Dear colleague,

A stencil held at a gap $g$ from the wafer and lit by a plane electron wave of wavelength $\lambda$ cannot print a line of rms width less than $\sqrt{\lambda g/(2\pi)}$, provided that its transmission amplitude is real and the propagation is paraxial. I derive this floor for you first for a Gaussian opening and then for an opening of any profile. At the end I evaluate it for printing at 10~kV across a gap of 100~$\mu$m.

\subsection*{Premises and conventions}

Let $z$ run along the beam, with the mask in the plane $z=0$ and the wafer in the plane $z=g$. The opening is a long line parallel to $y$, so nothing depends on $y$ and all widths are measured along $x$. The electron has rest mass $m$ and charge $-e$, the accelerating voltage is $V$, and a wave of energy $E$ carries the time factor $\exp(-iEt/\hbar)$. I use five premises.

\begin{enumerate}
\item The electrons travel independently, without Coulomb interaction among them. Each has kinetic energy $eV$, and the gap is a field-free vacuum.
\item The illumination is a plane wave along $z$, and is therefore coherent across the opening.
\item The mask is thin. It multiplies the incident wave by a real amplitude $T(x)$, the same for both spin states, and the electrons that it removes do not reach the wafer.
\item Propagation is paraxial: the axial wave number of each plane-wave component is expanded to second order in its transverse wave number, and all components cross the wafer plane with the same axial speed.
\item The wafer absorbs without reflecting, and the printed profile is the electron flux arriving at its surface.
\end{enumerate}

Write the wave as $\psi=\exp(ikz)\,u(x,z)$, with $k=2\pi/\lambda$. By premises 2 and 3 the envelope just behind the mask, $u_0(x)=u(x,0)$, is proportional to $T(x)$ and can be taken real. By premises 4 and 5 the printed profile is proportional to $|u(x,g)|^2$. I normalise $u_0$ so that $\int u_0^2\,dx=1$ and put the origin of $x$ at the centroid of $u_0^2$. Integrals without limits run over the whole real line. The widths of the opening and of its image are
\begin{equation}
s_0^2=\int x^2\,u_0^2\,dx ,\qquad
s^2=\int x^2\,|u(x,g)|^2\,dx .
\label{eq:widths}
\end{equation}
We shall find that the image keeps unit norm and a centroid at the origin, so that $s^2$ is its variance. Both widths refer to intensity. A Gaussian intensity profile of rms width $s$ falls to half its peak where $x^2=2s^2\ln 2$, so its full width at half maximum is $2\sqrt{2\ln 2}\,s$.

\subsection*{The wave in the gap}

The momentum $p$ follows from the relativistic relation $(eV+mc^2)^2=p^2c^2+m^2c^4$. Expanding the square gives $p^2=2emV+(eV/c)^2$, and de Broglie's relation $p=\hbar k$ then gives
\begin{equation}
k=\frac{2\pi}{\lambda}=\frac{\sqrt{2emV(1+\eta)}}{\hbar},
\qquad \eta=\frac{eV}{2mc^2}.
\label{eq:k}
\end{equation}
In a field-free region each component of the Dirac spinor obeys the Klein--Gordon equation, which at fixed energy is the Helmholtz equation
\begin{equation}
\frac{\partial^2\psi}{\partial x^2}+\frac{\partial^2\psi}{\partial z^2}+k^2\psi=0 .
\label{eq:helmholtz}
\end{equation}
Since the mask does not act on spin, I follow a single scalar amplitude.

Resolve the wave behind the mask into transverse wave numbers $q$:
\begin{equation}
u_0(x)=\frac{1}{\sqrt{2\pi}}\int A(q)\exp(iqx)\,dq ,\qquad
A(q)=\frac{1}{\sqrt{2\pi}}\int u_0(x)\exp(-iqx)\,dx .
\label{eq:fourier}
\end{equation}
By Eq.~\eqref{eq:helmholtz} each component continues into the gap as $\exp(iqx+i\kappa z)$, with $\kappa^2=k^2-q^2$. No wave returns from the wafer, so we take $\kappa$ positive for $|q|<k$, and positive imaginary for $|q|>k$, where the component decays. From $k^2-\kappa^2=q^2$ we have $k-\kappa=q^2/(k+\kappa)$. Subtracting $q^2/(2k)$ from this leaves $q^2(k-\kappa)/[2k(k+\kappa)]$, and using the same relation once more yields the identity
\begin{equation}
\kappa=k-\frac{q^2}{2k}-\frac{q^4}{2k\,(k+\kappa)^2}.
\label{eq:kappa}
\end{equation}
Premise 4 drops the last term; I bound the resulting change of the wave further on. The first term is the carrier $\exp(ikz)$, and the envelope is therefore
\begin{equation}
u(x,z)=\frac{1}{\sqrt{2\pi}}\int A(q)\exp\!\left(iqx-\frac{iq^2z}{2k}\right)dq .
\label{eq:propagate}
\end{equation}
Crossing the gap multiplies $A(q)$ by a factor of unit modulus. By Parseval's theorem the image therefore has the same unit norm as the wave behind the mask.

\subsection*{The image of a Gaussian opening}

The normalised Gaussian amplitude whose intensity has rms width $s_0$ is
\begin{equation}
u_0(x)=(2\pi s_0^2)^{-1/4}\exp\!\left(-\frac{x^2}{4s_0^2}\right).
\label{eq:gauss}
\end{equation}
Both transforms that we need follow from the Gaussian integral
\begin{equation}
\int\exp(-\alpha\xi^2+i\beta\xi)\,d\xi=\sqrt{\frac{\pi}{\alpha}}\,\exp\!\left(-\frac{\beta^2}{4\alpha}\right),
\label{eq:integral}
\end{equation}
valid for $\mathrm{Re}\,\alpha>0$ with the principal square root. Taking $\alpha=1/(4s_0^2)$ and $\beta=-q$ in Eq.~\eqref{eq:fourier} gives
\begin{equation}
A(q)=\left(\frac{2s_0^2}{\pi}\right)^{1/4}\exp(-s_0^2q^2).
\label{eq:spectrum}
\end{equation}
The distribution $|A|^2$ is thus a Gaussian of rms width $\sigma=1/(2s_0)$. Insert Eq.~\eqref{eq:spectrum} into Eq.~\eqref{eq:propagate} at $z=g$. The two terms in $q^2$ combine into $-aq^2$, where $a$ has the positive real part $s_0^2$, and Eq.~\eqref{eq:integral} with $\alpha=a$ and $\beta=x$ gives
\begin{equation}
u(x,g)=\left(\frac{s_0^2}{2\pi}\right)^{1/4}\frac{1}{\sqrt{a}}\exp\!\left(-\frac{x^2}{4a}\right),
\qquad a=s_0^2+\frac{ig}{2k}.
\label{eq:field}
\end{equation}
To form the squared modulus we use $1/a+1/a^*=2s_0^2/|a|^2$, and obtain
\begin{equation}
|u(x,g)|^2=\frac{s_0}{\sqrt{2\pi}\,|a|}\exp\!\left(-\frac{s_0^2x^2}{2|a|^2}\right).
\label{eq:image}
\end{equation}
This is a normalised Gaussian, centred on the origin, with rms width $s=|a|/s_0$. Since $|a|^2=s_0^4+g^2/(4k^2)$, the image width obeys
\begin{equation}
s^2=s_0^2+\left(\frac{g}{2ks_0}\right)^2=s_0^2+\left(\frac{\lambda g}{4\pi s_0}\right)^2 .
\label{eq:law}
\end{equation}
You can read the two terms directly. The first is the geometric shadow of the opening. A component $q$ travels at the paraxial angle $q/k$, so the transmitted beam has the rms angle $\sigma/k=\lambda/(4\pi s_0)$, and the second term is the square of the sideways displacement that this angle produces over the gap. Narrowing the opening reduces the first term and raises the second.

\subsection*{The floor}

At fixed gap and wavelength the product of the two terms in Eq.~\eqref{eq:law} does not depend on $s_0$. Completing the square therefore separates off a constant:
\begin{equation}
s^2=\left(s_0-\frac{g}{2ks_0}\right)^2+\frac{g}{k}.
\label{eq:square}
\end{equation}
The bracket vanishes at one positive value of $s_0$, which I call $s_*$, and its square is positive at every other. The best opening and the least printed width are
\begin{equation}
s_*=\sqrt{\frac{\lambda g}{4\pi}},\qquad
s_{\min}=\sqrt{\frac{g}{k}}=\sqrt{\frac{\lambda g}{2\pi}}=\sqrt{2}\,s_* .
\label{eq:floor}
\end{equation}
At this optimum the shadow and the diffraction each supply half of the variance.

In terms of the ratio $r=s_0/s_*$, Eq.~\eqref{eq:law} and its derivative become
\begin{equation}
\frac{s^2}{s_{\min}^2}=\frac12\left(r^2+\frac{1}{r^2}\right),\qquad
\frac{ds}{ds_0}=\frac{s_0}{s}\left(1-\frac{1}{r^4}\right).
\label{eq:ratio}
\end{equation}
Openings with ratios $r$ and $1/r$ print the same width. For $r<1$ the slope is negative, so that a narrower opening prints a wider line. At $r=1$ the slope is zero, and a small error in the width of the opening leaves the printed width unchanged to first order.

The printed width has a single minimum, $s_{\min}=$ 13.9~nm, at the opening $s_*=$ 9.86~nm where the shadow $s_0$ and the diffraction width $\lambda g/(4\pi s_0)$ cross. The figure shows these two contributions and the width $s$ of Eq.~\eqref{eq:law} against $s_0$, for $V=$ 10~kV and $g=$ 100~$\mu$m. You can see that $s$ climbs steeply along the diffraction curve for narrower openings and approaches the shadow for wider ones.

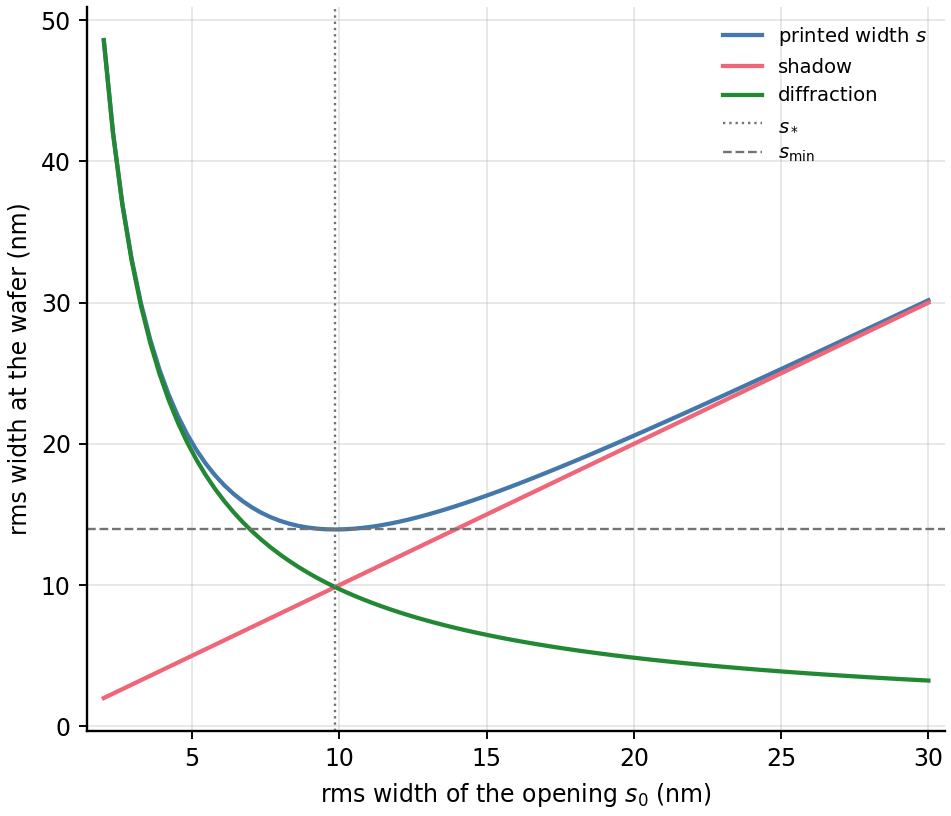

If you want a prescribed rms width $S$, setting $s=S$ turns Eq.~\eqref{eq:law} into the quadratic $s_0^4-S^2s_0^2+s_{\min}^4/4=0$ for $s_0^2$. Its roots are
\begin{equation}
s_0^2=\frac12\left(S^2\pm\sqrt{S^4-s_{\min}^4}\right).
\label{eq:roots}
\end{equation}
They are real when $S\ge s_{\min}$, which is a condition on the gap:
\begin{equation}
g\le kS^2=\frac{2\pi S^2}{\lambda}.
\label{eq:gapmax}
\end{equation}

\subsection*{Openings of any profile}

Now let $u_0$ be any real, continuous and piecewise differentiable function for which $xu_0$ and the derivative $u_0'$ are square integrable and $xu_0^2$ vanishes at infinity. We can find the width of its image without evaluating the image itself. Under the transform of Eq.~\eqref{eq:fourier}, multiplication by $x$ becomes the operation $i\,d/dq$. By Eq.~\eqref{eq:propagate} the transform of $x\,u(x,g)$ is therefore
\begin{equation}
i\frac{d}{dq}\left[A\exp\!\left(-\frac{iq^2g}{2k}\right)\right]
=\left(i\frac{dA}{dq}+\frac{g}{k}\,qA\right)\exp\!\left(-\frac{iq^2g}{2k}\right).
\label{eq:xtransform}
\end{equation}
Here $i\,dA/dq$ is the transform of $xu_0$, and $qA$ is the transform of $-iu_0'$. The phase factor drops out of the squared modulus, so two applications of Parseval's theorem give
\begin{equation}
s^2=\int\left|i\frac{dA}{dq}+\frac{g}{k}\,qA\right|^2dq
=\int\left|xu_0-\frac{ig}{k}\,u_0'\right|^2dx .
\label{eq:moment}
\end{equation}
This step has not used the reality of $u_0$. The same theorem gives the centroid of the image as $\int u_0^*\,[xu_0-i(g/k)u_0']\,dx$. For real $u_0$ its first part vanishes by our choice of origin, and its second part vanishes because $u_0u_0'$ is the derivative of $u_0^2/2$. The image therefore stays centred.

For real $u_0$ the two terms inside the last modulus of Eq.~\eqref{eq:moment} are respectively real and imaginary. There is no cross term, and
\begin{equation}
s^2=s_0^2+\frac{g^2\sigma^2}{k^2},\qquad
\sigma^2=\int (u_0')^2\,dx=\int q^2|A|^2\,dq .
\label{eq:general}
\end{equation}
To relate $\sigma$ to $s_0$, integrate the normalisation integral by parts and apply the Cauchy--Schwarz inequality:
\begin{equation}
1=\int u_0^2\,dx=-2\int xu_0\,u_0'\,dx\le 2s_0\sigma .
\label{eq:uncertainty}
\end{equation}
Equality requires $u_0'$ to be proportional to $xu_0$, and the normalisable solutions of that differential equation are the Gaussians of Eq.~\eqref{eq:gauss}.

Define the shape factor $C=2s_0\sigma$, so that $C\ge1$. Stretching a profile along $x$ multiplies $s_0$ and divides $\sigma$ by the same factor, and so leaves $C$ unchanged. Substituting $\sigma=C/(2s_0)$ in Eq.~\eqref{eq:general} and completing the square as before, we find
\begin{equation}
s^2=\left(s_0-\frac{Cg}{2ks_0}\right)^2+\frac{Cg}{k}\;\ge\;C\,s_{\min}^2\;\ge\;s_{\min}^2 .
\label{eq:theorem}
\end{equation}
A given shape, at its best size, prints the width $\sqrt{C}\,s_{\min}$. Equation~\eqref{eq:floor} is thus the floor for all these real openings, and the Gaussian with $s_0=s_*$ is the one that reaches it.

A sharp-edged slot of full width $b$ has a discontinuous $u_0$, but the first form of Eq.~\eqref{eq:moment} still decides its case. With $u_0=b^{-1/2}$ inside the slot and zero outside, Eq.~\eqref{eq:fourier} gives
\begin{equation}
A(q)=\sqrt{\frac{2}{\pi b}}\;\frac{\sin(qb/2)}{q}.
\label{eq:slot}
\end{equation}
Then $q^2|A|^2$ oscillates without decaying and its integral diverges, while $dA/dq$ remains square integrable. The paraxial image of the slot has an infinite second moment at every positive gap, so it too respects the floor, which is a statement about the rms width of Eq.~\eqref{eq:widths}.

The reality of $u_0$ is needed for the theorem. To see this, give the wave a curvature converging towards a point at distance $L$, by taking $u_0=f(x)\exp[-ikx^2/(2L)]$ with $f$ real. The expression inside the last modulus of Eq.~\eqref{eq:moment} becomes $(1-g/L)\,xf-i(g/k)f'$ times a phase factor, so that
\begin{equation}
s^2=\left(1-\frac{g}{L}\right)^2s_0^2+\frac{g^2\sigma^2}{k^2},
\label{eq:lens}
\end{equation}
where $s_0$ and $\sigma$ are now those of $f$. For Gaussian $f$ and $L=g$ this gives $s=g/(2ks_0)$, which lies below $s_{\min}$ whenever $s_0>s_{\min}/2$. Premises 2 and 3 exclude such focusing.

\subsection*{Dependence on gap and voltage}

Inserting Eq.~\eqref{eq:k} into Eq.~\eqref{eq:floor} expresses the floor through the quantities that you set:
\begin{equation}
s_{\min}=\frac{\sqrt{\hbar g}}{(2emV)^{1/4}}\,(1+\eta)^{-1/4}.
\label{eq:scaling}
\end{equation}
Because $\eta$ is proportional to $V$, logarithmic differentiation gives
\begin{equation}
\frac{\partial\ln s_{\min}}{\partial\ln g}=\frac12,\qquad
\frac{\partial\ln s_{\min}}{\partial\ln V}=-\frac14\,\frac{1+2\eta}{1+\eta}.
\label{eq:exponents}
\end{equation}
In the nonrelativistic limit $\eta\to0$ the floor scales as $g^{1/2}V^{-1/4}$. To halve it in that limit you must either divide the gap by 4 or multiply the voltage by 16. At any energy, reaching a width $S$ across a fixed gap requires $k\ge g/S^2$ by Eq.~\eqref{eq:gapmax}, and the energy--momentum relation turns this into
\begin{equation}
eV\ge\sqrt{m^2c^4+\left(\frac{\hbar c\,g}{S^2}\right)^2}-mc^2 .
\label{eq:voltage}
\end{equation}

\subsection*{The term dropped from the axial wave number}

Let $\psi_{\mathrm H}$ be the Helmholtz wave at the wafer, formed with the full $\kappa$, and let $\psi_{\mathrm P}$ be the paraxial wave from the same $u_0$. Their transforms are $A\exp(i\kappa g)$ and $A\exp[i(k-q^2/2k)g]$. For two numbers $\alpha$ and $\beta$ in the closed upper half plane, $|\exp(i\alpha)-\exp(i\beta)|\le|\alpha-\beta|$, because the derivative of $\exp(i\xi)$ has modulus at most 1 on the segment that joins them. Moreover $|k+\kappa|\ge k$ for both propagating and decaying components. By Eq.~\eqref{eq:kappa} the two transforms therefore differ by at most $|A|\,gq^4/(2k^3)$ at each $q$.

For the Gaussian opening, $|A|^2$ has the eighth moment $105\,\sigma^8$. Parseval's theorem then gives
\begin{equation}
\left(\int|\psi_{\mathrm H}-\psi_{\mathrm P}|^2dx\right)^{1/2}\le\epsilon,\qquad
\epsilon=\frac{\sqrt{105}\,g\,\sigma^4}{2k^3}.
\label{eq:error}
\end{equation}
At the best opening $\sigma^2=1/(4s_*^2)=k/(2g)$, so that
\begin{equation}
\epsilon=\frac{\sqrt{105}}{8kg}.
\label{eq:erroropt}
\end{equation}
Each wave has norm at most 1. Writing a difference of squared norms as the product of their sum and their difference, and using the triangle inequality, we see that the integrals of $|\psi_{\mathrm H}|^2$ and $|\psi_{\mathrm P}|^2$ over any interval of the wafer differ by at most $2\epsilon$. This bound concerns the weight in an interval; the rms widths remain those defined under premise 4.

\subsection*{Angular spread and resist blur}

Premises 2 and 5 can be widened without lowering the floor. A plane wave tilted by a small angle $\theta$ multiplies $u_0$ by $\exp(ik\theta x)$ and so replaces $A(q)$ by $A(q-k\theta)$. Put $q=q'+k\theta$ in Eq.~\eqref{eq:propagate}. The part of the phase that depends on $q'$ is then $q'(x-g\theta)-q'^2g/(2k)$, and the rest comes out of the integral as a factor of unit modulus. The tilted wave therefore prints $|u(x-g\theta,g)|^2$, the same image displaced by $g\theta$.

Let the illumination be an incoherent mixture of such waves, with zero mean angle and rms angle $\theta_0$. Let the resist spread each arriving electron's dose with a nonnegative, normalised kernel of zero mean and rms width $\rho$, independent of position and angle of arrival. The position of the deposited dose is then a sum of three independent random variables, and their variances add:
\begin{equation}
s_{\mathrm{tot}}^2=s^2+g^2\theta_0^2+\rho^2\;\ge\;\frac{\lambda g}{2\pi}+g^2\theta_0^2+\rho^2 .
\label{eq:total}
\end{equation}
Neither added term depends on the opening, so the best opening is still the Gaussian of width $s_*$. The angular term equals the diffraction floor when $\theta_0$ reaches
\begin{equation}
\theta_c=\frac{s_{\min}}{g}=\frac{1}{\sqrt{kg}}.
\label{eq:thetac}
\end{equation}

\subsection*{Numerical illustration}

Take a model stencil with a Gaussian opening, $V=$ 10~kV and $g=$ 100~$\mu$m. Equation~\eqref{eq:k} gives $\eta=$ 0.00978 and $\lambda=$ 12.20~pm. By Eq.~\eqref{eq:floor} the best opening has the rms intensity width $s_*=$ 9.86~nm, and it prints the least width $s_{\min}=$ 13.94~nm, which is a full width at half maximum of 32.8~nm. The nonrelativistic form of Eq.~\eqref{eq:scaling} gives 13.97~nm, and the voltage exponent of Eq.~\eqref{eq:exponents} has the magnitude 0.252. With $kg=$ 5.15 × 10⁷, Eq.~\eqref{eq:erroropt} bounds the norm of the paraxial error in the wave by $\epsilon=$ 2.5 × 10⁻⁸.

If you halve the opening to 4.93~nm, Eq.~\eqref{eq:ratio} says that the line widens by the factor $\sqrt{17/8}$, to 20.3~nm; doubling the opening to 19.7~nm prints that same width. A target of $S=$ 10~nm lies below the floor. To reach it you would have to close the gap to 51.5~$\mu$m at the present voltage, by Eq.~\eqref{eq:gapmax}, or raise the voltage to 36.8~kV at the present gap, by Eq.~\eqref{eq:voltage}.

Finally, the angle of Eq.~\eqref{eq:thetac} is $\theta_c=$ 1.39 × 10⁻⁴~rad. Assume, as parameters of the model, an illumination spread $\theta_0=$ 0.0001~rad and a resist blur $\rho=$ 5~nm. The angular blur is then $g\theta_0=$ 10~nm, and Eq.~\eqref{eq:total} gives the model a least total rms width of 17.9~nm. The diffraction floor is the largest of the three contributions, with 61 per cent of the variance, and its 13.9~nm remain when both $\theta_0$ and $\rho$ are brought to zero.

With best wishes.